We modelled the band gap $E(T)$ of a semiconductor with two effective oscillators, at 202 and 840 K, whose frequencies scale with mean atomic mass as $M^{-1/2}$. The static-lattice gap and the high-temperature slopes were held fixed, so the separation of the curves at $T=0$ measures zero-point motion alone.

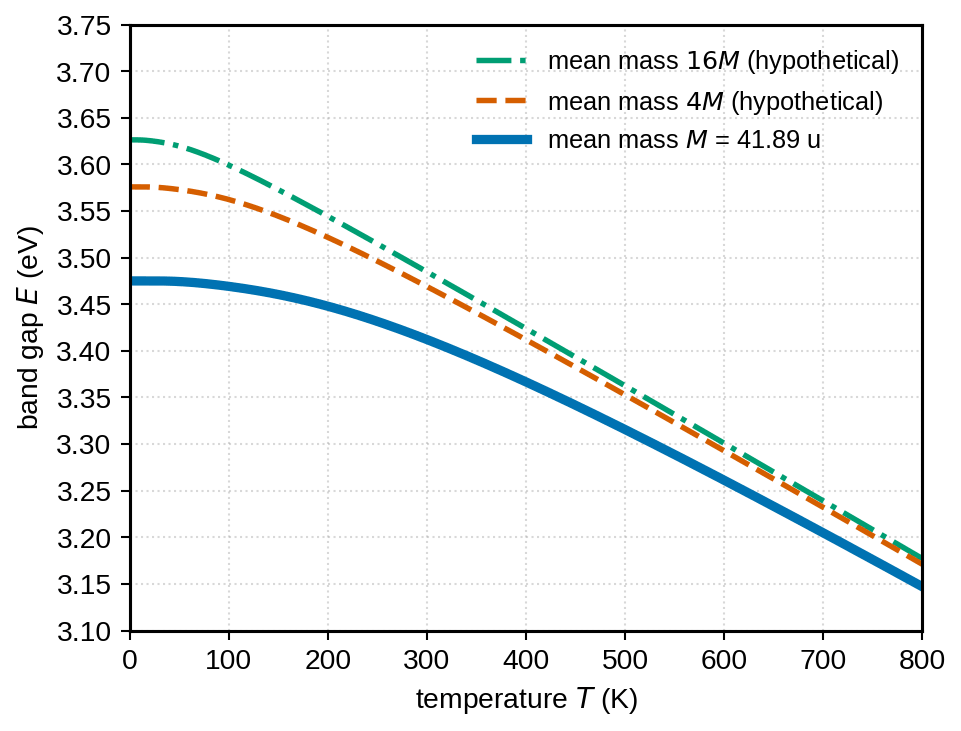

**Figure 1.** Calculated band gap against temperature for mean atomic mass $M$ (blue, solid) and for hypothetical masses $4M$ (orange, dashed) and $16M$ (teal, dash-dotted).

Quadrupling the mass halves the zero-point reduction of the gap. The step from the blue to the orange intercept on the left axis is therefore half of the full reduction at mass $M$. Doubling this step gives about 0.20 eV, and adding that to the blue intercept places the static gap, for which no curve is drawn, near 3.68 eV. The teal intercept provides a check: it should lie one quarter of the reduction, about 0.05 eV, below this value. A calculation with clamped ions should be compared with the static gap, not with the blue intercept. Heating lowers the blue curve by an equal 0.20 eV only between 500 and 600 K. Towards 800 K the three curves draw together, as the vibrational amplitudes approach their classical, mass-independent values.

Timing: the run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
